Saturation current of a fin transistor with source resistance

THE STATEMENT

At "V is the applied gate overdrive".
Take an n-channel input-output fin transistor in steady state. A linear resistance R_s > 0 lies between the source terminal and the source end of the channel, and a linear resistance R_d between the drain end and the drain terminal. The current I is counted positive from drain to source. No current enters the gate or the body, so the same I crosses both resistors and the channel. The applied overdrive is V = V_GS − V_T > 0, with V_GS measured between the terminals. The threshold V_T is taken as a constant, with no body effect and no dependence on drain voltage. The source end of the channel sits I R_s above the source terminal, which leaves the channel the internal overdrive

u = V − I R_s.   (1)

At "square law".
Let the gate, of length L, cover the top and both sidewalls of a fin of height H and width w, so that the gated perimeter is W = 2H + w. Treat the thick oxide, of thickness t_ox and relative permittivity κ, as a planar capacitor on each face, with C_ox = κε₀/t_ox per area. Let φ(z) be the channel potential measured from the source end. In the gradual-channel model the mobile charge per length has magnitude W C_ox (u − φ) where this is positive, and is zero elsewhere. Drift at constant mobility μ gives

I = μ W C_ox (u − φ) dφ/dz.

Integrate from z = 0 to L, where φ reaches φ_d:

I = β(u φ_d − φ_d²/2),   β = μ C_ox W/L.

The charge at the drain end vanishes at φ_d = u. We take the current to keep its value at that point for larger drain voltages, so that in saturation

I = (β/2)u² for u ≥ 0,   I = 0 for u < 0.   (2)

At "the equation to be solved".
Putting (1) into the conducting branch of (2) gives

I = (β/2)(V − I R_s)².   (3)

The result to be derived is

I = [1 + βR_sV − √(1 + 2βR_sV)]/(βR_s²).   (4)

Square roots are taken positive. Three abbreviations serve below: the dimensionless degeneration x = βR_sV, the root s = √(1 + 2x), and the current without source resistance, I₀ = βV²/2.

At "in saturation".
With V_DS between the terminals, the channel receives V_DS − I(R_s + R_d). Saturation requires this to be at least u. The drop I R_s stands on both sides and cancels, leaving

V_DS ≥ V + I R_d.   (5)

The drain resistance is thus absent from (4) but enters the range of drain voltages in which (4) holds.

FIRST ROUTE: COMPLETE THE SQUARE AND TEST THE ROOTS

At "choose the unknown".
The condition for conduction in (2) is a condition on u, so solve for u. Equation (1) gives I = (V − u)/R_s. Equating this to βu²/2 yields

(βR_s/2)u² + u − V = 0.

Multiply by 2βR_s, move the term in V to the right and add 1 to both sides:

(1 + βR_s u)² = 1 + 2βR_sV = s².

The two roots are

u₊ = (s − 1)/(βR_s),   u₋ = −(s + 1)/(βR_s).   (6)

Since x > 0, we have s > 1, so u₊ is positive and u₋ is negative.

At "discard the unphysical root".
The sign of the current cannot decide between the roots, because βu²/2 is positive for both. The sign of u decides. At u₋ the channel is below threshold and (2) assigns it zero current, whereas the resistor would carry (V − u₋)/R_s, which exceeds V/R_s. The two currents disagree, so u₋ is no state of the circuit. It entered because (3) continues the parabola to negative u, where (2) does not apply. The off branch of (2) supplies no solution either: I = 0 in (1) gives u = V > 0, contrary to u < 0. The operating point is therefore u₊, and it is unique.

At "substitute back".
The resistor carries

I = (V − u₊)/R_s = [βR_sV − (s − 1)]/(βR_s²) = (1 + x − s)/(βR_s²),

which is (4). The plus sign before s in u₊ has become a minus sign in I, because u is subtracted from V. The discarded root would give (1 + x + s)/(βR_s²).

SECOND ROUTE: EXPAND IN THE FEEDBACK AND SUM THE SERIES

At "make the equation dimensionless".
This route starts again from (3) and makes no use of the roots (6). Let y = I R_s/V be the fraction of the overdrive lost in the resistor, and let t = x/2. Multiplying (3) by R_s/V gives

y = t(1 − y)².   (7)

We seek the solution that varies continuously with t ≥ 0 and starts from y = 0 at t = 0. This expresses the premise that the voltage lost in the resistor goes to zero with R_s.

At "to all orders".
The Lagrange inversion theorem applies to an equation y = t f(y) in which f is analytic near y = 0 and f(0) ≠ 0. It states that there is one solution analytic at t = 0 with y(0) = 0, and that its coefficient of tⁿ is 1/n times the coefficient of yⁿ⁻¹ in f(y)ⁿ. Here f(y) = (1 − y)² meets both conditions. By the binomial theorem, the coefficient of yⁿ⁻¹ in (1 − y)²ⁿ is (−1)ⁿ⁻¹ (2n)!/[(n − 1)! (n + 1)!]. Dividing by n gives

y = Σ (−1)ⁿ⁻¹ cₙ tⁿ,   cₙ = (2n)!/[n! (n + 1)!],   (8)

where Σ runs over n = 1, 2, 3, … here and below. The cₙ are the Catalan numbers 1, 2, 5, 14, and so on. Since I/I₀ = y/t, the current begins as

I = I₀ [1 − x + (5/4)x² − (7/4)x³ + …].

At "where the series converges".
Successive coefficients have the ratio cₙ₊₁/cₙ = 2(2n + 1)/(n + 2), which tends to 4. By the ratio test, (8) converges for |t| < 1/4 and diverges for |t| > 1/4. In the variables of the device, the dividing value is βR_sV = 1/2.

At "sum the series".
Compare (8) with the binomial series of √(1 + 4t), which has the same radius of convergence. For n ≥ 1 its coefficient of tⁿ⁺¹ is

4ⁿ⁺¹ (1/2)(−1/2)(−3/2)…(1/2 − n)/(n + 1)!.

The product contains n + 1 factors, each with denominator 2, and n of them are negative. The coefficient is therefore

(−1)ⁿ 2ⁿ⁺¹ [1·3·5…(2n − 1)]/(n + 1)!.

The product of odd numbers equals (2n)!/(2ⁿ n!), which reduces this to 2(−1)ⁿ cₙ. Restoring the first two terms of the binomial series,

√(1 + 4t) = 1 + 2t + 2t Σ (−1)ⁿ cₙ tⁿ = 1 + 2t − 2t y.

This relation is linear in y, and for |t| < 1/4 it gives

y = [1 + 2t − √(1 + 4t)]/(2t) = 4t/[1 + √(1 + 4t)]².   (9)

The second form follows on multiplying numerator and denominator by 1 + 2t + √(1 + 4t), and it defines the value at t = 0.

At "beyond the radius of convergence".
A further step is needed for t ≥ 1/4. Equation (7) makes y non-negative for t ≥ 0, and it excludes y = 1, where it would read 1 = 0. A continuous solution starting at zero therefore stays in 0 ≤ y < 1. Now read (7) as a formula for t:

t = y/(1 − y)²,   dt/dy = (1 + y)/(1 − y)³.

On −1 < y < 1 this function is analytic with positive derivative, and it maps the interval onto t > −1/4. By the inverse function theorem its inverse y(t) is real analytic on that whole range. So is the second form in (9). The two agree near t = 0, and by the identity theorem they agree for all t > −1/4. Setting 2t = βR_sV and I = yV/R_s in (9) gives (4) for every V > 0.

The radius of the series is set by the branch point at t = −1/4, where βR_sV is negative. The current itself is analytic at βR_sV = 1/2, so the divergence of the series marks no change in the transistor.

WHAT EACH ROUTE ASSUMES

At "premises common to both".
Both routes rest on (1) and on the square law: steady state, one current through resistor and channel, a gradual channel, constant mobility and threshold, and a saturation current independent of drain voltage. Both take β and R_s to be positive and independent of I, and both require V > 0 and condition (5). Their agreement checks the solution of (3); it does not test these shared premises.

At "premises of the first route".
The first route uses the exponent 2 at its first step, to obtain a quadratic. It selects the solution by the inequality u ≥ 0, that is, by the absence of conduction below threshold. It works at a single bias point and requires no continuity in R_s and no convergence condition. It proves that the model has no second operating point.

At "premises of the second route".
The second route selects the solution by continuity from R_s = 0. It does not invoke the cut-off below threshold: the inequality y < 1, equivalent to u > 0, comes out as a consequence. It requires an analytic current law, and it needs the continuation step to pass βR_sV = 1/2. The exponent 2 is not needed for the expansion. For a law I = k uᵖ with constants k > 0 and p > 0, the same theorem applies with f(y) = (1 − y)ᵖ and t = k R_s Vᵖ⁻¹, and the coefficient of tⁿ is (−1)ⁿ⁻¹ binom(pn, n − 1)/n, where binom is the generalised binomial coefficient. Setting p = 2 gives the Catalan numbers and with them the square root.

READING THE RESULT

At "the denominator vanishes with R_s".
The numerator of (4) vanishes too. The second form of (9) removes the quotient of zeros:

I = 4I₀/(1 + s)² = (V/R_s)(s − 1)/(s + 1).   (10)

Because s > 1, the current lies below both I₀ and V/R_s. It tends to I₀ as R_s → 0, and to V/R_s as β → ∞ at fixed V and R_s. At fixed V, R_s, μ, κ and fin geometry, x is proportional to 1/t_ox, so a thicker oxide lowers the fraction of I₀ that is lost.

At "small changes of the parameters".
From s² = 1 + 2x follows x d ln(1 + s)/dx = (s − 1)/(2s). The logarithmic differential of (10) is then

dI/I = (1/s) dβ/β − (1 − 1/s) dR_s/R_s + (1 + 1/s) dV/V.   (11)

The magnitudes of the first two coefficients add to 1: as x grows, the sensitivity that the current loses to β it gains to R_s. The last coefficient, multiplied by I/V, gives the transconductance g_m = dI/dV = (1 − 1/s)/R_s.

At "a model fin".
Assume a model device with H = 50 nm, w = 8 nm, L = 200 nm, t_ox = 4 nm, κ = 4, μ = 300 cm²/(V s) and R_d = 1000 Ω. Bias it at V = 1.2 V and V_DS = 1.8 V. Then β = 143 μA/V² and I₀ = 103 μA. Since I < I₀, the right side of (5) is below V + I₀R_d. This sum, approximately 1.30 V, is less than V_DS, so the device is saturated for any R_s.

With an assumed R_s = 1000 Ω, x = 0.172, and (4) gives I = 88.6 μA at u₊ = 1.11 V, with g_m = 137 μA/V. The discarded root has u₋ = −15.1 V. Here x < 1/2, and ten terms of (8) reproduce (4) with a relative difference of 1.2 × 10⁻⁶.

With an assumed R_s = 5000 Ω, x = 0.861 exceeds 1/2. The series diverges, and its first ten terms give a negative current, −467 μA. The continued sum (9) and the root u₊ both give I = 58.8 μA, which is the fraction 0.570 of I₀.

Up to what source resistance can the series stand in for the closed form? The plot shows the current against R_s for the model fin, with β = 143 μA/V² and V = 1.2 V held fixed, from (4) and from the first nine and ten terms of (8). The two partial sums follow (4) at small R_s but leave it in opposite directions as R_s nears and passes 2900 Ω, where βR_sV = 1/2, while the current itself falls smoothly from I₀ through that point.

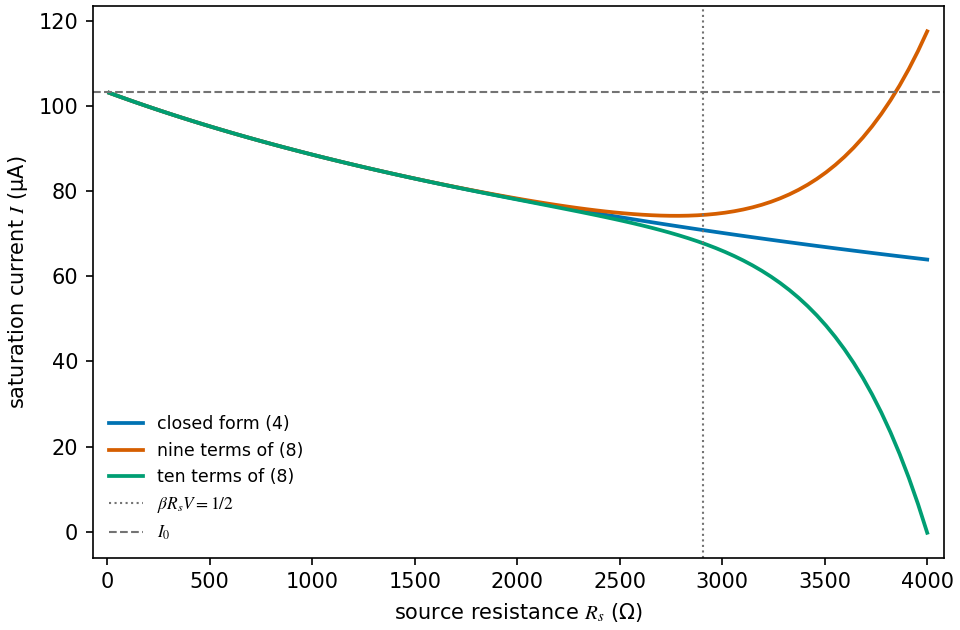

